Hydrogen and deuterium on Ge(100): the immobile-substrate assumption

Problem

A single electron impact excites a Ge–H or Ge–D bond to a repulsive potential V(r), where r is the bond length. Quenching at a constant rate Γ competes with escape. With an immobile Ge atom, the escape probabilities per excitation obey

Y_H/Y_D = (1/Y_H)^(√(M_D/M_H) − 1).

Find where the immobility enters, derive the first correction for a recoiling Ge atom, and evaluate it at fixed Y_H.

Premises

The motion is classical and starts from rest at r₀. V falls steadily from r₀ to r_c, with a nonzero slope at r₀. Quenching before r_c prevents escape; a bond that reaches r_c escapes. V, r₀, r_c and Γ are the same for both isotopes. In the recoil model, the Ge atom of mass m feels no force but that of the excited bond, and the total momentum is zero.

Solution

1. Where the assumption enters. For an adsorbate of mass M, the kinetic energy of the pair is ½μ(dr/dt)², with μ = Mm/(M + m). Energy conservation gives the escape time

t = √(μ/2) ∫ dr/√(V(r₀) − V(r)), from r₀ to r_c.

The integral is the same for both isotopes, so t ∝ √μ. Immobility means m → ∞, hence μ → M and t ∝ √M. This is the step that uses the assumption.

2. Yield ratio. Survival at constant Γ gives Y = exp(−Γt). With s = t_D/t_H, it follows that Y_D = Y_H^s and

Y_H/Y_D = (1/Y_H)^(s − 1).

The form of the law survives recoil; its exponent changes.

3. First correction. The ratio of reduced masses gives

s = s₀ √[(m + M_H)/(m + M_D)], with s₀ = √(M_D/M_H).

Expansion to first order in 1/m gives

s ≈ s₀ [1 − (M_D − M_H)/(2m)].

Let Q = Y_H/Y_D, and let Q₀ be its value for m → ∞. At fixed Y_H,

Q ≈ Q₀ (1 − δ), with δ = s₀ (M_D − M_H) ln(1/Y_H)/(2m).

Since M_D > M_H and Y_H < 1, δ is positive: recoil lowers the isotope ratio. The correction grows with ln(1/Y_H). Once Y_H is fixed, it needs no further detail of V or Γ.

4. Size for Ge(100). Take M_H = 1.00783 amu, M_D = 2.01410 amu, m = 72.63 amu and an assumed escape probability Y_H = 10⁻⁴.

Exponent s − 1:
immobile Ge: 0.4137
first order: 0.4039
full recoil formula: 0.4041

Ratio Y_H/Y_D:
immobile Ge: 45.2
first order: 41.1
full recoil formula: 41.3

Answer: the first correction is −δ = −9.0 % of the immobile-Ge ratio. The full recoil formula gives a reduction of 8.4 %. Both percentages belong to the recoil model at the assumed Y_H.

How does the reduction of the isotope ratio by recoil depend on the escape probability Y_H? The plot shows 1 − Q/Q₀ to first order and from the full recoil formula, with M_H = 1.00783 amu, M_D = 2.01410 amu and m = 72.63 amu held fixed. Both reductions grow as Y_H falls, and the first-order result increasingly overestimates the full one.

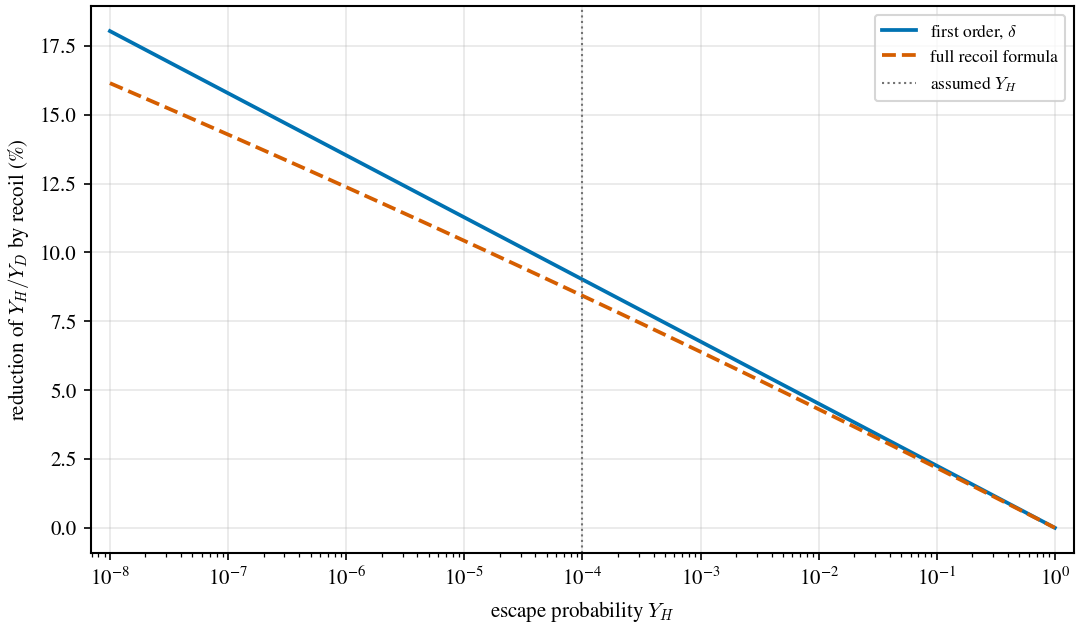

